# Exchange resonance of a two-sublattice ferrimagnet

Two antiparallel sublattices coupled by exchange have two small-amplitude modes. In one, the pair turns as a rigid unit and its frequency is zero. In the other, the exchange mode, the sublattices precess at

$$\omega_{\rm ex}=\lambda\gamma_1\gamma_2\left|\frac{M_1}{\gamma_1}-\frac{M_2}{\gamma_2}\right| .$$

The derivation below first solves the equations of motion without a small-angle approximation, then linearises them to identify both modes, and then treats the point where $\omega_{\rm ex}$ vanishes.

## 1. Premises and conventions

1. Each sublattice $i=1,2$ has a magnetization vector $\mathbf M_i$, uniform throughout the film and of fixed length $M_i>0$, in A/m.
2. The energy density is the intersublattice exchange energy
$$u=\lambda\,\mathbf M_1\cdot\mathbf M_2,\qquad \lambda>0 .$$
There is no anisotropy, applied field, demagnetizing field or damping.
3. The effective field is a flux density, $\mathbf B_i=-\partial u/\partial\mathbf M_i$, in tesla. The constant $\lambda$ therefore has the unit T m/A.
4. The gyromagnetic ratios are positive, $\gamma_i=g_i\mu_B/\hbar$, and the equation of motion is
$$\frac{d\mathbf M_i}{dt}=-\gamma_i\,\mathbf M_i\times\mathbf B_i .$$

With this sign convention the angular-momentum density of sublattice $i$ is $-\mathbf M_i/\gamma_i$. It is convenient to work with its negative,

$$\mathbf s_i=\frac{\mathbf M_i}{\gamma_i},\qquad s_i=\frac{M_i}{\gamma_i},\qquad \mathbf S=\mathbf s_1+\mathbf s_2 .$$

An exchange field within one sublattice, proportional to $\mathbf M_i$ itself, would add nothing to the equations, because $\mathbf M_i\times\mathbf M_i=0$.

For fixed lengths, $u$ is smallest when $\mathbf M_1\cdot\mathbf M_2=-M_1M_2$, that is, when the sublattices are antiparallel. The energy does not depend on the direction of their common axis. In this state $S=|s_1-s_2|$.

## 2. Equations of motion and the conserved vector

The effective fields are

$$\mathbf B_1=-\lambda\mathbf M_2,\qquad \mathbf B_2=-\lambda\mathbf M_1 .$$

Inserting them, and using $\mathbf M_2\times\mathbf M_1=-\mathbf M_1\times\mathbf M_2$, gives

$$\frac{d\mathbf M_1}{dt}=\gamma_1\lambda\,\mathbf M_1\times\mathbf M_2,\qquad
\frac{d\mathbf M_2}{dt}=-\gamma_2\lambda\,\mathbf M_1\times\mathbf M_2 .$$

Divide the first equation by $\gamma_1$, the second by $\gamma_2$, and add. The right-hand sides cancel:

$$\frac{d\mathbf S}{dt}=0 .$$

The exchange torques transfer angular momentum between the sublattices and leave the total unchanged. The total magnetization $\mathbf M_1+\mathbf M_2$ behaves differently: its rate of change is $(\gamma_1-\gamma_2)\lambda\,\mathbf M_1\times\mathbf M_2$, which vanishes for noncollinear sublattices if and only if $\gamma_1=\gamma_2$.

## 3. Solution for any opening angle

The conserved vector lets each sublattice be treated separately. From the definition of $\mathbf S$,

$$\mathbf M_2=\gamma_2\left(\mathbf S-\frac{\mathbf M_1}{\gamma_1}\right).$$

The part of $\mathbf M_2$ along $\mathbf M_1$ drops out of the cross product, so

$$\mathbf M_1\times\mathbf M_2=\gamma_2\,\mathbf M_1\times\mathbf S .$$

The equation for sublattice 1 becomes

$$\frac{d\mathbf M_1}{dt}=\lambda\gamma_1\gamma_2\,\mathbf M_1\times\mathbf S=-\lambda\gamma_1\gamma_2\,\mathbf S\times\mathbf M_1 .$$

For sublattice 2, substitute $\mathbf M_1=\gamma_1(\mathbf S-\mathbf M_2/\gamma_2)$. Then $\mathbf M_1\times\mathbf M_2=\gamma_1\,\mathbf S\times\mathbf M_2$, and

$$\frac{d\mathbf M_2}{dt}=-\lambda\gamma_1\gamma_2\,\mathbf S\times\mathbf M_2 .$$

Both equations have the form $d\mathbf M/dt=\boldsymbol\Omega\times\mathbf M$, which describes rotation with angular velocity $\boldsymbol\Omega$. Here

$$\boldsymbol\Omega=-\lambda\gamma_1\gamma_2\,\mathbf S$$

is constant and common to both sublattices. They therefore turn together about $\mathbf S$, and the angle between them stays fixed.

Let $\delta$ be the angle between $\mathbf M_1$ and $-\mathbf M_2$, so that $\delta=0$ is the antiparallel state. The law of cosines gives

$$S^2=s_1^2+s_2^2-2s_1s_2\cos\delta=(s_1-s_2)^2+4s_1s_2\sin^2\frac{\delta}{2}.$$

The rotation frequency at opening angle $\delta$ is thus

$$\boxed{\;\omega(\delta)=\lambda\gamma_1\gamma_2\sqrt{(s_1-s_2)^2+4s_1s_2\sin^2\frac{\delta}{2}}\;}$$

As $\delta\to0$ the square root tends to $|s_1-s_2|$. This yields the small-amplitude exchange frequency

$$\boxed{\;\omega_{\rm ex}=\lambda\gamma_1\gamma_2\left|\frac{M_1}{\gamma_1}-\frac{M_2}{\gamma_2}\right|=\left|\gamma_1\lambda M_2-\gamma_2\lambda M_1\right|\;}$$

The second form has a direct reading. Sublattice 1 sees a field of magnitude $\lambda M_2$, and sublattice 2 sees one of magnitude $\lambda M_1$. The exchange frequency is the difference between the two precession frequencies that these fields would give if each were held fixed.

## 4. The two modes of the linearised equations

Choose the equilibrium $\mathbf M_1=M_1\hat{\mathbf z}$, $\mathbf M_2=-M_2\hat{\mathbf z}$, and add small transverse parts $\mathbf m_1$ and $\mathbf m_2$. Because the lengths are fixed, the $z$ components change at second order in the transverse parts. To first order,

$$\mathbf M_1\times\mathbf M_2=M_1\hat{\mathbf z}\times\mathbf m_2-M_2\,\mathbf m_1\times\hat{\mathbf z}
=\hat{\mathbf z}\times(M_2\mathbf m_1+M_1\mathbf m_2).$$

Write each transverse vector as a complex number $m_i=m_{ix}+\mathrm i\,m_{iy}$. The operation $\hat{\mathbf z}\times$ maps $(m_x,m_y)$ to $(-m_y,m_x)$, which is multiplication by $\mathrm i$. The linear equations are then

$$\frac{d}{dt}\begin{pmatrix}m_1\\m_2\end{pmatrix}=\mathrm i K\begin{pmatrix}m_1\\m_2\end{pmatrix},\qquad
K=\lambda\begin{pmatrix}\gamma_1M_2&\gamma_1M_1\\-\gamma_2M_2&-\gamma_2M_1\end{pmatrix}.$$

A solution proportional to $e^{\mathrm i\Omega t}$ requires $\det(K-\Omega)=0$. The second row of $K$ is $-\gamma_2/\gamma_1$ times the first, so $\det K=0$, and the condition reduces to

$$\Omega\,(\Omega-\Omega_{\rm ex})=0,\qquad
\Omega_{\rm ex}=\operatorname{tr}K=\lambda(\gamma_1M_2-\gamma_2M_1)=-\lambda\gamma_1\gamma_2(s_1-s_2).$$

**Uniform rotation, $\Omega=0$.** The eigenvector satisfies $M_2m_1+M_1m_2=0$, so

$$\frac{m_1}{M_1}=-\frac{m_2}{M_2}.$$

Both sublattices tilt by the same angle and remain antiparallel. The tilted state is another equilibrium with the same energy, so there is no torque and no motion.

**Exchange mode, $\Omega=\Omega_{\rm ex}$.** The eigenvector is

$$\begin{pmatrix}m_1\\m_2\end{pmatrix}\propto\begin{pmatrix}\gamma_1\\-\gamma_2\end{pmatrix}.$$

Hence $m_1/\gamma_1+m_2/\gamma_2=0$: the transverse part of $\mathbf S$ is zero, as required for precession about $\mathbf S$. The tilt angles from the axis, $\theta_i=|m_i|/M_i$, obey $s_1\theta_1=s_2\theta_2$. When $s_1\ne s_2$, they differ, the sublattices are no longer antiparallel, and the exchange torque drives the motion.

The sign of $\Omega_{\rm ex}$ gives the sense of precession. Seen from the $+z$ side, looking back toward the origin, the motion is clockwise for $s_1>s_2$ and counterclockwise for $s_1<s_2$. With $\mathbf M_1$ kept along $+z$, the sense reverses when $s_1-s_2$ changes sign.

## 5. Angular-momentum compensation

The exchange frequency vanishes when

$$s_1=s_2,\qquad\text{that is}\qquad \frac{M_1}{\gamma_1}=\frac{M_2}{\gamma_2}.$$

This is angular-momentum compensation. Magnetization compensation, $M_1=M_2=M$, is a different condition if $\gamma_1\ne\gamma_2$, and there

$$\omega_{\rm ex}=\lambda M\,|\gamma_1-\gamma_2| .$$

To see what replaces the oscillation at $s_1=s_2$, use the general solution of the linear equations. Since $\det K=0$, the Cayley-Hamilton theorem gives $K^2=\Omega_{\rm ex}K$. It follows that

$$\begin{pmatrix}m_1(t)\\m_2(t)\end{pmatrix}=\left[1+K\,\frac{e^{\mathrm i\Omega_{\rm ex}t}-1}{\Omega_{\rm ex}}\right]\begin{pmatrix}m_1(0)\\m_2(0)\end{pmatrix}.$$

To check this, differentiate the bracket, which gives $\mathrm iKe^{\mathrm i\Omega_{\rm ex}t}$. Multiplying the bracket by $\mathrm iK$ and using $K^2=\Omega_{\rm ex}K$ gives the same expression. At $t=0$ the bracket is the identity.

As $\Omega_{\rm ex}\to0$, the fraction tends to $\mathrm it$, and the bracket becomes $1+\mathrm iKt$. The transverse parts then grow linearly in time instead of oscillating. Define the complex opening

$$\eta=\frac{m_1(0)}{M_1}+\frac{m_2(0)}{M_2},\qquad |\eta|=\delta\ \text{to first order}.$$

With $s_1=s_2=s$, direct multiplication gives

$$K\begin{pmatrix}m_1(0)\\m_2(0)\end{pmatrix}=\lambda\gamma_1\gamma_2 s\,\eta\begin{pmatrix}M_1\\-M_2\end{pmatrix}.$$

The vector on the right is the uniform-rotation pattern. A slightly opened pair therefore turns its whole axis at the steady rate $\lambda\gamma_1\gamma_2s\delta$. This linear result holds while the accumulated tilt is small. The solution of Section 3 continues it to all times: at compensation,

$$\omega(\delta)=2\lambda\gamma_1\gamma_2 s\sin\frac{\delta}{2},$$

whose small-$\delta$ limit is the same rate. The softened mode is thus a rotation whose speed is set by the opening angle and tends to zero with it.

## 6. Numerical illustration: a model Mn₂RuₓGa film

Represent a Mn₂RuₓGa film by the two-sublattice model above. All its parameters are assumed, so the frequencies below belong to the model:

- sublattice magnetizations $M_1$ = 4 × 10⁵ A/m and $M_2$ = 3.4 × 10⁵ A/m (assumed);
- g-factors $g_1$ = 2.1 and $g_2$ = 2.0 (assumed);
- exchange constant $\lambda$ = 0.001 T m/A (assumed).

**Step 1: gyromagnetic ratios.** From $\gamma_i=g_i\mu_B/\hbar$, $\gamma_1$ = 1.847 × 10¹¹ rad/(s T) and $\gamma_2$ = 1.759 × 10¹¹ rad/(s T).

**Step 2: exchange fields.** Sublattice 1 sees $\lambda M_2$ = 340 T, and sublattice 2 sees $\lambda M_1$ = 400 T. Held fixed, these fields would give precession frequencies of 9.993 THz and 11.20 THz.

**Step 3: exchange resonance.** The boxed small-amplitude formula gives $\omega_{\rm ex}$ = 7.56 rad/ps, so

$f_{\rm ex}=\omega_{\rm ex}/2\pi$ = 1.20 THz, with a period of 0.831 ps.

This equals the difference between the two frequencies in Step 2.

**Step 4: approach to compensation.** Keep $M_1$, $\lambda$ and the g-factors fixed and vary $M_2$. Angular-momentum compensation occurs at $M_2=M_1\gamma_2/\gamma_1$. The last column uses $\omega(\delta)$ with an opening angle of 0.02 rad.

| Model state | $M_2$ (A/m) | $s_2/s_1$ | $f_{\rm ex}$ for $\delta\to0$ (THz) | $f$ at finite $\delta$ (THz) |
|---|---|---|---|---|
| Initial film | 3.4 × 10⁵ | 0.892 | 1.20 | 1.22 |
| Angular-momentum compensation | 3.81 × 10⁵ | 1 | 0 | 0.224 |
| Magnetization compensation | 4 × 10⁵ | 1.05 | 0.560 | 0.605 |

Between the first and third rows $s_1-s_2$ changes sign, so the precession sense about the direction of $\mathbf M_1$ reverses. At angular-momentum compensation the small-amplitude frequency is zero, while the opened pair still rotates at 0.224 THz.

Step 4 is continued here to other opening angles: the rotation frequency $f=\omega(\delta)/2\pi$ is plotted against $\delta$ for the three model states of the table, with $M_1$, $\lambda$ and the g-factors fixed. At angular-momentum compensation the curve starts from zero and rises almost in proportion to $\delta$. The other two start from their finite $f_{\rm ex}$, 1.20 THz for the initial film and 0.560 THz at magnetization compensation, and are flat at first.

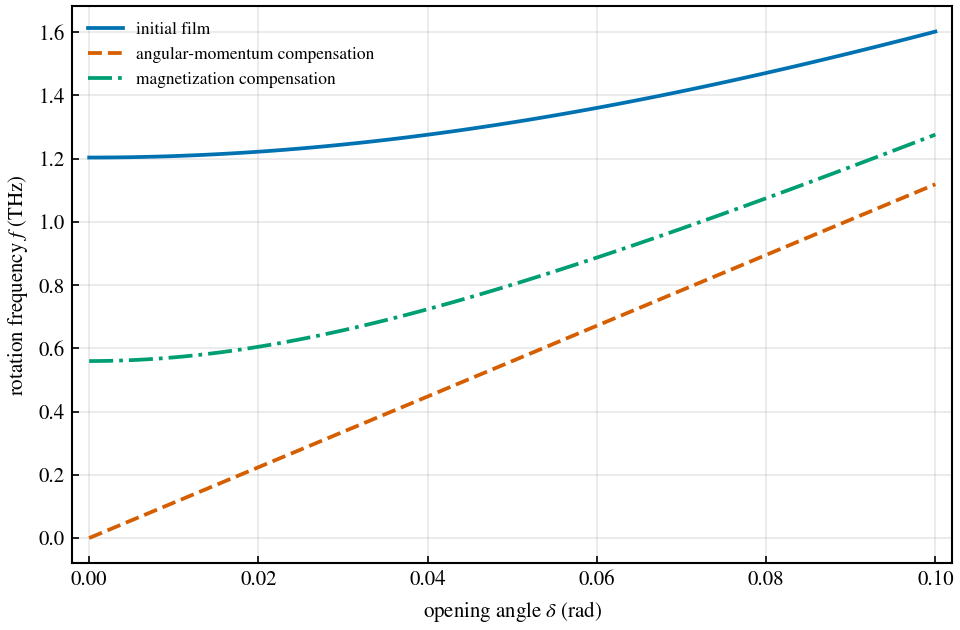

